Equivalent constant-stress time of a ringing overvoltage

A ringing drain voltage spends part of each period near its peak and the rest below it. If damage accelerates exponentially with voltage, one complete period does the same damage as a shorter time at constant peak voltage. This equivalent time is derived here as a closed formula, together with its limit for strong acceleration.

1. Premises and conventions

Let V(t) be the drain-source voltage of a transistor in the off state, and let D be a scalar measure of its accumulated damage. Three premises are used.

First, damage grows according to

dD/dt = g(D) exp(γV(t)).   (1)

Here γ is a positive constant, the voltage acceleration factor, with the unit V⁻¹. The function g is continuous and positive. It allows the damage already present to speed up or slow down further damage. A constant g is the special case of damage that grows linearly in time at constant voltage.

Second, the rate responds to the instantaneous voltage. Temperature and all other stress conditions are held constant, so that γ and g are the same at every moment. Equation (1) holds over the whole voltage range covered by the ringing.

Third, one period of the ringing is

V(t) = Vd + A cos(2πt/T),  0 ≤ t ≤ T.   (2)

Vd is the level about which the voltage rings, T is the period and A > 0 is the amplitude. The amplitude is measured from Vd to the peak, so the peak-to-peak swing is twice the amplitude. The peak voltage is Vp = Vd + A.

2. What equivalent means

Two stresses are called equivalent if they take the device from the same initial damage D₀ to the same final damage D₁. To compare them, divide equation (1) by g(D) and integrate over the duration of the stress:

∫ dD/g(D) from D₀ to D₁ = ∫ exp(γV(t)) dt.   (3)

Because g is positive, the left side increases strictly with D₁. Two stresses that start at D₀ therefore end at the same D₁ exactly when their integrals of exp(γV) are equal. The function g has dropped out of the comparison.

A constant reference voltage Vr applied for a time t_eq contributes t_eq exp(γVr) to the right side of equation (3). Setting this equal to the contribution of one ringing period gives

t_eq(Vr) = ∫ exp(γ[V(t) − Vr]) dt, from 0 to T.   (4)

The reference voltage belongs to the result. An equivalent time has a meaning once Vr is stated.

3. The integral over one period

Choose the peak as reference, Vr = Vp. From equation (2), V(t) − Vp = −A + A cos(2πt/T). Introduce the phase θ = 2πt/T, so that dt = T dθ/(2π), and the dimensionless number

z = γA.

Equation (4) becomes

t_eq(Vp) = T exp(−z) M(z),   (5)

M(z) = (1/2π) ∫ exp(z cos θ) dθ, from 0 to 2π.   (6)

M(z) is the average of exp(z cos θ) over a full turn. To evaluate it, expand the exponential:

exp(z cos θ) = Σ zⁿ cosⁿθ / n!, with n = 0, 1, 2, …

The magnitude of each term is at most zⁿ/n!, and these bounds sum to exp(z). The series therefore converges uniformly in θ and may be averaged term by term.

For the average of cosⁿθ, write cos θ = (e^(iθ) + e^(−iθ))/2 and use the binomial theorem:

cosⁿθ = 2⁻ⁿ Σ C(n, j) e^(i(n−2j)θ), with j = 0, …, n.

Here C(n, j) = n!/[j!(n−j)!]. Over a full turn, e^(i(n−2j)θ) averages to zero unless n = 2j. Odd powers therefore average to zero. For an even power n, the term j = n/2 survives:

average of cosⁿθ = n! / [2ⁿ (j!)²], with j = n/2.

Insert this into the series. The factor n! cancels, leaving

M(z) = Σ (z/2)²ʲ / (j!)², with j = 0, 1, 2, …   (7)

This is the power series of I₀(z), the modified Bessel function of the first kind and order zero. Hence

t_eq(Vp) = T exp(−γA) I₀(γA).   (8)

This is the equivalent time at peak voltage. Under the stated premises it holds for every positive γA.

The starting phase does not matter. A shift of the time origin shifts θ, and the integral of a periodic function over one full period is unchanged by such a shift. A period counted from an upward crossing of Vd gives the same result as one counted from a peak.

4. The fraction of a period that counts

Define the peak-equivalent fraction f(z) = t_eq(Vp)/T = exp(−z) I₀(z). Since cos(2π − θ) = cos θ, the average in equation (6) may be taken over half a turn:

f(z) = (1/π) ∫ exp[−z(1 − cos θ)] dθ, from 0 to π.   (9)

Inside the interval, 1 − cos θ is positive. The integrand thus lies between 0 and 1 and falls as z rises. It follows that f lies between 0 and 1 for z > 0 and decreases with z.

This decrease does not mean that a larger ringing amplitude is less harmful. When A rises at fixed Vd, the reference voltage Vp rises too. To compare amplitudes, keep the reference fixed, for example at Vd. Equation (4) then gives

t_eq(Vd) = T I₀(γA).   (10)

All terms in series (7) beyond the first are positive and grow with z. At fixed Vd and given initial damage, the damage done in one period therefore increases with amplitude.

5. The limit of large γA

The limit follows by enclosing f(z) between two bounds. Use 1 − cos θ = 2 sin²(θ/2) and substitute s = sin(θ/2), for which ds/dθ = √(1 − s²)/2. Equation (9) becomes

f(z) = (2/π) ∫ exp(−2zs²)/√(1 − s²) ds, from 0 to 1.   (11)

Lower bound. Since 1/√(1 − s²) ≥ 1, replacing this factor by 1 cannot increase the integral. The remaining Gaussian integral gives

f(z) ≥ erf(√(2z)) / √(2πz).   (12)

Upper bound. Split the integral at s = 1/√2, which corresponds to θ = π/2.

In the outer part, θ runs from π/2 to π and 1 − cos θ ≥ 1. The integrand in equation (9) is at most exp(−z), and the interval has length π/2. With the prefactor 1/π, the outer part contributes at most exp(−z)/2.

In the inner part, put x = s², which runs from 0 to 1/2. The function (1 − x)^(−1/2) has the positive second derivative (3/4)(1 − x)^(−5/2), so it is convex and lies below its chord. Its end values are 1 and √2, which gives

1/√(1 − s²) ≤ 1 + 2(√2 − 1)s².

Insert this bound and extend the upper limit to infinity, which cannot reduce the integral of a positive function. The two integrals required, both from 0 to ∞, are

∫ exp(−2zs²) ds = √π / [2(2z)^(1/2)],

∫ s² exp(−2zs²) ds = √π / [4(2z)^(3/2)].

The second is the first multiplied by 1/(4z). Together with the outer part this gives

f(z) ≤ [1 + (√2 − 1)/(2z)] / √(2πz) + exp(−z)/2.   (13)

Now multiply both bounds by √(2πz). As z → ∞, the lower one becomes erf(√(2z)) → 1. The upper one becomes 1 + (√2 − 1)/(2z) + √(2πz) exp(−z)/2, which also tends to 1. Therefore √(2πz) f(z) → 1, or

t_eq(Vp) ≈ T / √(2πγA) for large γA.   (14)

The sign ≈ means that the ratio of the two sides tends to 1.

The peak-equivalent fraction f = t_eq(Vp)/T is plotted against γA on logarithmic axes, from the full result (8) and from the limiting formula (14). For large γA the two curves merge into a straight line. Towards small γA the full result levels off just below 1, while the limiting formula keeps rising and exceeds 1.

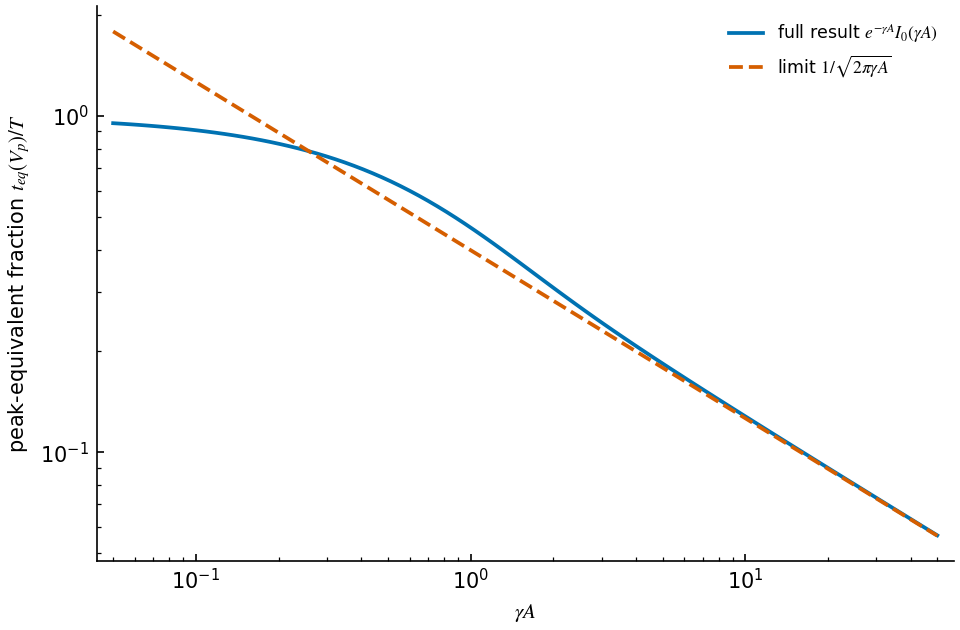

6. Reading the limit as a time near the peak

Equation (14) can be understood by replacing the cosine near its peak by the parabola with the same height and curvature:

V(t) = Vp − (A/2)(2πt/T)².

With this parabola extended over all times, the integral of exp(γ[V(t) − Vp]) is Gaussian and equals T/√(2πγA). The limiting equivalent time is thus the area under the Gaussian exp(γ[V(t) − Vp]).

The factor exp(γV) on the parabola falls to 1/e of its peak value at a time

t_e = (T/2π) √(2/(γA))

on either side of the peak. Comparison with equation (14) gives a limiting equivalent time of √π t_e. Both times vary as 1/√(γA): stronger acceleration makes the Gaussian narrower.

7. Using the result

Changing the reference. Equation (4) shows that a change from Vp to another reference Vr multiplies the equivalent time by exp[γ(Vp − Vr)].

Equivalent constant voltage. One may instead keep the duration T and ask for the constant voltage Vc that does the same damage. Setting t_eq(Vc) = T gives exp[γ(Vc − Vd)] = I₀(γA), and hence

Vc = Vd + ln I₀(γA)/γ.   (15)

Since I₀(γA) > 1, Vc lies above the mean voltage Vd. Since exp(−γA) I₀(γA) < 1, it lies below the peak. By equation (10), using the mean voltage in a lifetime estimate underestimates the equivalent time at Vd by the factor I₀(γA).

Several periods. The integrals in equation (3) add. For periods of equal length T but different amplitudes A₁, A₂, …, each constant within its own period and all about the same Vd, the total at a common reference is

t_total(Vr) = T exp[γ(Vd − Vr)] Σ I₀(γAₖ).   (16)

If each period is counted from an upward crossing of Vd, the voltage is continuous where the amplitudes change. Equivalent times referred to different peaks must first be converted to one reference before they are added.

Lifetime. Suppose failure occurs at a fixed damage level and takes a time t_f at constant voltage Vp. Under uninterrupted ringing of constant amplitude, each complete period uses up t_eq(Vp) of this time. The device therefore fails after t_f/f(γA), to within one period.

8. Numerical illustration

Consider a model GaN switch whose drain voltage rings about Vd = 650 V with amplitude A = 100 V at 100 MHz. The period is T = 10 ns and the peak voltage is Vp = 750 V. The amplitude is constant over the period considered. The voltage acceleration factor is an assumed model parameter, γ = 0.05 V⁻¹. The results below belong to this model.

The dimensionless number defined in section 3 is

z = γA = 5.

The peak-equivalent fraction from equation (8) is

f = exp(−z) I₀(z) = 0.1835,

and the equivalent time at the peak voltage is

t_eq(Vp) = 1.835 ns.

One period of ringing does the same damage as 1.835 ns at a constant 750 V.

The limiting formula (14) gives 1.784 ns, which is 2.8 percent below the value from equation (8). The bounds (12) and (13) place the equivalent time between 1.784 ns and 1.892 ns.

Referred to the mean voltage of 650 V, the same period counts as 272 ns, from equation (10). A calculation based on the mean voltage would therefore underestimate the equivalent time at this voltage by a factor of 27.2. The constant voltage that does equal damage in one full period is Vc = 716 V, from equation (15).

For a lifetime test, one hour at a constant 750 V corresponds in this model to 5.45 hours of uninterrupted ringing at constant amplitude.